Dear colleague,

The Coulomb repulsion between two electrons fixes how their pair distribution function starts out from zero separation. I derive these relations, Kimball's cusp conditions, for the electron gas in three and two dimensions, and then apply the same coalescence condition to the ions H⁻ and Li⁺.

**Premises and notation**

For electrons 1 and 2, write $\mathbf r=\mathbf r_1-\mathbf r_2$, with length $r$ and direction $\hat{\mathbf r}$, and $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$. Let $X$ stand for $\mathbf R$ together with the positions of all other electrons. I ask you to grant four premises.

1. There are $N$ electrons of mass $m$ in $d=3$ or $d=2$ dimensions, with a nonrelativistic, spin-independent Hamiltonian and no magnetic field. The state is a normalised, antisymmetric eigenstate of energy $E$. Each of its components $\Psi$ with given spin projections then obeys the Schrödinger equation separately.

2. The pair potential is $e^2/(4\pi\varepsilon_0 r)$ in both cases, so $d=2$ means charges confined to a plane. Any addition to it, such as that from the periodic images of a box, is continuous at $r=0$. The external potential is continuous away from point nuclei. The Bohr radius is $a_B=4\pi\varepsilon_0\hbar^2/(me^2)$.

3. When the two electrons meet at a point occupied by no third particle, $\Psi$ has the expansion
$$\Psi=f_0(\hat{\mathbf r},X)+r f_1(\hat{\mathbf r},X)+r^2 f_2(\hat{\mathbf r},X)+o(r^2),\tag{1}$$
which may be differentiated twice, term by term, in $\mathbf r$ and $X$. Here $o(r^k)$ denotes a remainder that vanishes faster than $r^k$.

4. The remainders in the expansion of $|\Psi|^2$ keep their order on integration over $X$. For the infinite gas, the resulting remainders in the pair distribution function are uniform as $N\to\infty$ at fixed density.

**Step 1. Isolating the pair**

The change from $\mathbf r_1,\mathbf r_2$ to $\mathbf r,\mathbf R$ has unit Jacobian. Since $\nabla_{1,2}=\pm\nabla_{\mathbf r}+\tfrac12\nabla_{\mathbf R}$, we have $\nabla_1^2+\nabla_2^2=2\nabla_{\mathbf r}^2+\tfrac12\nabla_{\mathbf R}^2$. The Schrödinger equation becomes

$$\left[-\frac{\hbar^2}{m}\nabla_{\mathbf r}^2+\frac{e^2}{4\pi\varepsilon_0 r}+H'\right]\Psi=E\Psi .$$

The coefficient $\hbar^2/m$ expresses the reduced mass $m/2$. The operator $H'$ collects the kinetic energy of the coordinates $X$ and all remaining potentials. Multiplying by $m/\hbar^2$ and rearranging gives

$$\nabla_{\mathbf r}^2\Psi=\frac{\Psi}{a_B r}+W\Psi,\qquad W=\frac{m}{\hbar^2}(H'-E).\tag{2}$$

The operator $W$ contains no derivative with respect to $\mathbf r$, and by premise 2 its potentials are continuous at $r=0$ for the configurations of premise 3. Hence $W\Psi$ tends to the finite limit $W_0f_0$, where $W_0$ is $W$ at $r=0$.

**Step 2. Matching powers of the separation**

In $d$ dimensions,

$$\nabla_{\mathbf r}^2=\frac{\partial^2}{\partial r^2}+\frac{d-1}{r}\frac{\partial}{\partial r}-\frac{\Lambda}{r^2},$$

where the angular operator $\Lambda$ has eigenvalues $l(l+d-2)$ with $l=0,1,2,\dots$ Its eigenfunctions are the spherical harmonics for $d=3$ and $\exp(\pm il\theta)$, with $\theta$ the polar angle, for $d=2$. They form a complete set and have parity $(-1)^l$. The $l=0$ function is constant, and the $l=1$ functions are linear combinations of the components of $\hat{\mathbf r}$.

Acting on one term of (1), the Laplacian gives

$$\nabla_{\mathbf r}^2\,(r^kf_k)=r^{k-2}\,[k(k+d-2)-\Lambda]\,f_k .$$

Insert (1) into (2) and equate the coefficients of $r^{-2}$, $r^{-1}$ and $r^0$:

$$\Lambda f_0=0,\tag{3}$$

$$(d-1-\Lambda)f_1=\frac{f_0}{a_B},\tag{4}$$

$$(2d-\Lambda)f_2=\frac{f_1}{a_B}+W_0f_0.\tag{5}$$

You can read (4) as the requirement that the kinetic energy cancel the $1/r$ divergence of the repulsion. The energy and the other particles first enter in (5), through $W_0f_0$.

**Step 3. Antiparallel spins**

By (3), $f_0$ is independent of direction; call it $A(X)$. Now resolve (4) into angular harmonics. For $l=0$ the operator on the left equals $d-1$, so this part of $f_1$ is $A/[(d-1)a_B]$. For $l=1$ the operator vanishes and there is no source, which leaves a free term $\mathbf b(X)\cdot\hat{\mathbf r}$. For $l\ge2$ the operator is nonzero and there is no source, so these parts vanish. Therefore

$$\Psi=A\left[1+\frac{r}{(d-1)a_B}\right]+\mathbf b\cdot\mathbf r+o(r).\tag{6}$$

Let angle brackets denote the average over $\hat{\mathbf r}$. In $|\Psi|^2$ the cross term $(A^*\mathbf b+A\mathbf b^*)\cdot\mathbf r$ is odd in $\hat{\mathbf r}$ and averages to zero, leaving

$$\langle|\Psi|^2\rangle=|A|^2\left[1+\frac{2r}{(d-1)a_B}\right]+o(r).\tag{7}$$

**Step 4. Parallel spins**

Exchanging two electrons of equal spin projection sends $\mathbf r$ to $-\mathbf r$ and leaves $X$ unchanged. Antisymmetry thus makes every $f_k$ odd in $\hat{\mathbf r}$. In particular $A=0$ for all $X$, so $W_0f_0=0$ and $f_1=\mathbf b\cdot\hat{\mathbf r}$. Equation (5) reduces to

$$(2d-\Lambda)f_2=\frac{\mathbf b\cdot\hat{\mathbf r}}{a_B}.$$

For $l=1$ the operator equals $2d-(d-1)=d+1$. It vanishes for $l=2$, but an $l=2$ term is even and is excluded by antisymmetry. The remaining harmonics have no source and vanish. Hence $f_2=\mathbf b\cdot\hat{\mathbf r}/[(d+1)a_B]$, and

$$\Psi=\mathbf b\cdot\mathbf r\left[1+\frac{r}{(d+1)a_B}\right]+o(r^2).$$

Squaring, and using $\langle\hat r_i\hat r_j\rangle=\delta_{ij}/d$, we obtain

$$\langle|\Psi|^2\rangle=\frac{|\mathbf b|^2}{d}\,r^2\left[1+\frac{2r}{(d+1)a_B}\right]+o(r^3).\tag{8}$$

**Step 5. The pair distribution functions**

The direction-averaged density of ordered pairs with spins $\sigma,\sigma'$ at separation $r$ is

$$I_{\sigma\sigma'}(r)=N(N-1)\sum_{\sigma_3,\dots,\sigma_N}\int dX\,\langle|\Psi|^2\rangle ,$$

with $\sigma_1=\sigma$ and $\sigma_2=\sigma'$. The square brackets in (7) and (8) depend neither on $X$ nor on the other spins. By premise 4 they can be taken outside the integral and the sum, with the remainders keeping their order. For antiparallel spins this gives

$$I_{\uparrow\downarrow}'(0)=\frac{2}{(d-1)a_B}\,I_{\uparrow\downarrow}(0),\tag{9}$$

where the prime is the radial derivative taken from $r>0$. Homogeneity has not been used so far.

For a homogeneous gas of volume (or area) $V$ and nonzero spin densities $n_\sigma$, define $g_{\sigma\sigma'}=I_{\sigma\sigma'}/(Vn_\sigma n_{\sigma'})$. Dividing by this constant changes no ratio of expansion coefficients, so (8) and (9) yield **Kimball's cusp conditions**. In three dimensions,

$$g_{\uparrow\downarrow}'(0)=\frac{g_{\uparrow\downarrow}(0)}{a_B},\qquad g_{\uparrow\uparrow}(r)=Cr^2\left[1+\frac{r}{2a_B}\right]+o(r^3),$$

and in two dimensions,

$$g_{\uparrow\downarrow}'(0)=\frac{2g_{\uparrow\downarrow}(0)}{a_B},\qquad g_{\uparrow\uparrow}(r)=Cr^2\left[1+\frac{2r}{3a_B}\right]+o(r^3).$$

The constant is

$$C=\frac{N(N-1)}{d\,Vn_\uparrow^2}\sum_{\sigma_3,\dots,\sigma_N}\int dX\,|\mathbf b|^2 ,$$

and $g_{\downarrow\downarrow}$ has the same form with its own constant. The local equations leave $A$ and $\mathbf b$ free, so they determine neither $g_{\uparrow\downarrow}(0)$ nor $C$. They determine the coefficient of the next power of $r$ relative to each, and under premises 1–4 it is independent of density and spin polarisation.

**Numerical illustration: H⁻ and Li⁺**

Take two electrons in a spin singlet around a fixed nucleus of charge $Ze$, with $Z=1$ for H⁻ and $Z=3$ for Li⁺. From here on, lengths are in units of $a_B$ and energies in units of $E_h=\hbar^2/(ma_B^2)$, so that

$$H=-\tfrac12(\nabla_1^2+\nabla_2^2)-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1r .$$

Let $h(r)$ be the direction-averaged probability density of $\mathbf r$, normalised by $\int_0^\infty4\pi r^2h\,dr=1$. Each of the two antiparallel spin configurations carries half the probability, and $N(N-1)=2$, so $I_{\uparrow\downarrow}=h$. Equation (9) therefore requires $h'(0)=h(0)$ of an eigenstate of either ion.

To obtain numbers I assume a model spatial wave function with parameters $\zeta$ and $c$:

$$\psi=\frac{(1+cr)\,\phi}{\sqrt M},\qquad \phi=\frac{\zeta^3}{\pi}\exp[-\zeta(r_1+r_2)],$$

where $M$ normalises $\psi$. With $s=r_1+r_2$ and $t=r_1-r_2$, the volume element is $d\tau=\pi^2(s^2-t^2)\,r\,ds\,dt\,dr$ on the domain $|t|\le r\le s$. Integrating $\psi^2$ over $t$ and $s$ and dividing by $4\pi r^2$ gives

$$h(r)=\frac{\zeta^3}{8\pi M}\,(1+cr)^2\left(1+2\zeta r+\tfrac43\zeta^2r^2\right)\exp(-2\zeta r).$$

The product of the last two factors is $1-\tfrac23\zeta^2r^2+\dots$, with no linear term. Thus

$$h(0)=\frac{\zeta^3}{8\pi M},\qquad \frac{h'(0)}{h(0)}=2c,\tag{10}$$

and the cusp condition selects $c=\tfrac12$, in agreement with (6).

For the energy, put $\gamma=c/\zeta$ and use $1/r_1+1/r_2=4s/(s^2-t^2)$. Each integral is then a polynomial times an exponential:

$$M=\int(1+cr)^2\phi^2\,d\tau=1+\tfrac{35}{8}\gamma+6\gamma^2,$$

$$\int(1+cr)^2\phi^2\left(\frac1{r_1}+\frac1{r_2}\right)d\tau=\zeta P,\qquad P=2+\tfrac{15}{2}\gamma+9\gamma^2,$$

$$\int\frac{(1+cr)^2\phi^2}{r}\,d\tau=\zeta Q,\qquad Q=\tfrac58+2\gamma+\tfrac{35}{16}\gamma^2 .$$

The kinetic operator acting on $\phi$ gives $[\zeta(1/r_1+1/r_2)-\zeta^2]\phi$. After an integration by parts, the gradients of the factor $1+cr$ add $c^2\int\phi^2d\tau=c^2$. The kinetic energy times $M$ is therefore $\zeta^2(P-M)+c^2=K\zeta^2$, with $K=1+\tfrac{25}{8}\gamma+4\gamma^2$, and the mean energy is

$$\bar E=\frac{K\zeta^2-\zeta(ZP-Q)}{M}.\tag{11}$$

I minimise (11) in three ways. For $c=0$ the minimum lies at $\zeta=Z-\tfrac5{16}$. For $c=\tfrac12$ I minimise numerically over $\zeta$. With $c$ free, the minimum at fixed $\gamma$ lies at $\zeta=\tfrac12(ZP-Q)/K$, and I minimise numerically over $\gamma$. Equations (10) and (11) then give these values, which are the model's:

| Ion | Choice of $c$ | $\zeta$ (in $a_B^{-1}$) | $\bar E$ (in $E_h$) | $h(0)$ (in $a_B^{-3}$) | $h'(0)/h(0)$ (in $a_B^{-1}$) |
|---|---|---|---|---|---|
| H⁻ | 0 | 0.688 | -0.47266 | 0.0129 | 0 |
| H⁻ | 1/2 | 0.826 | -0.50878 | 0.00384 | 1 |
| H⁻ | free | 0.826 | -0.50878 | 0.00389 | 0.987 |
| Li⁺ | 0 | 2.688 | -7.22266 | 0.772 | 0 |
| Li⁺ | 1/2 | 2.915 | -7.26234 | 0.512 | 1 |
| Li⁺ | free | 2.856 | -7.26816 | 0.581 | 0.671 |

With $c$ free, both slopes fall below 1. Minimising the energy within this family thus does not enforce the cusp condition, which followed from the Schrödinger equation holding point by point.

Both curves with $c=\tfrac12$ leave $r=0$ along the required tangent $1+r$ in this plot of the model's $h(r)/h(0)$, drawn with the values of $\zeta$ in the table, though that of the more compact Li⁺ soon turns over. The curves with $c=0$ start flat and have no cusp, while that of Li⁺ with $c$ free starts with the intermediate slope 0.671.

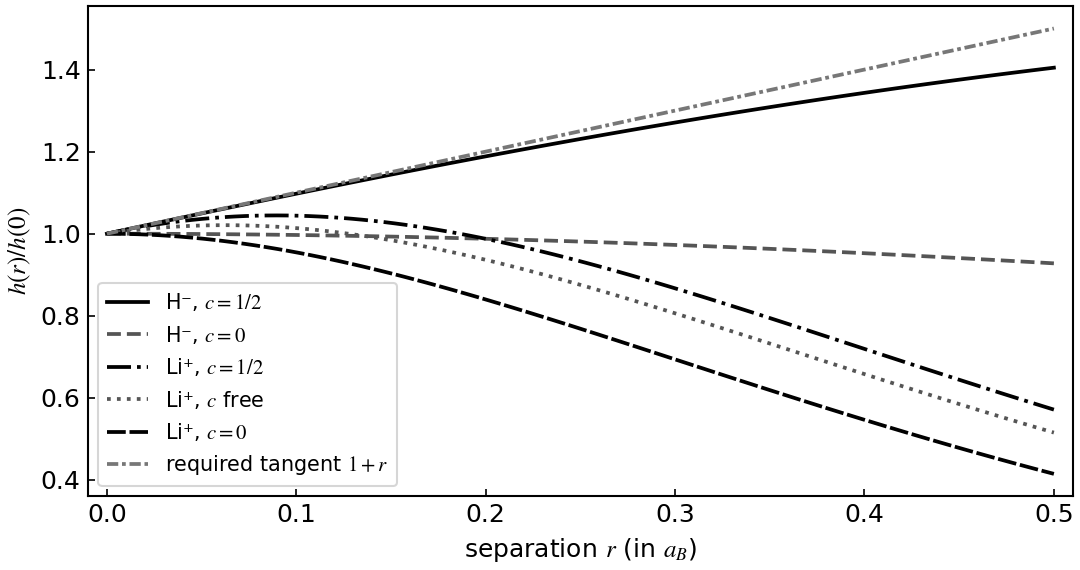

With $c=\tfrac12$, the two ions share the required logarithmic slope by construction, although the contact density $h(0)$ of Li⁺ is 133 times that of H⁻. Relative to $c=0$, imposing the cusp adds no adjustable parameter and lowers the energy by 0.0361 $E_h$ for H⁻ and by 0.0397 $E_h$ for Li⁺. For H⁻ it moves the energy from above to below $-\tfrac12E_h$, the energy of a hydrogen atom plus a distant electron at rest. By the variational principle, this Hamiltonian therefore binds the second electron of H⁻ by at least the model's margin of 0.00878 $E_h$.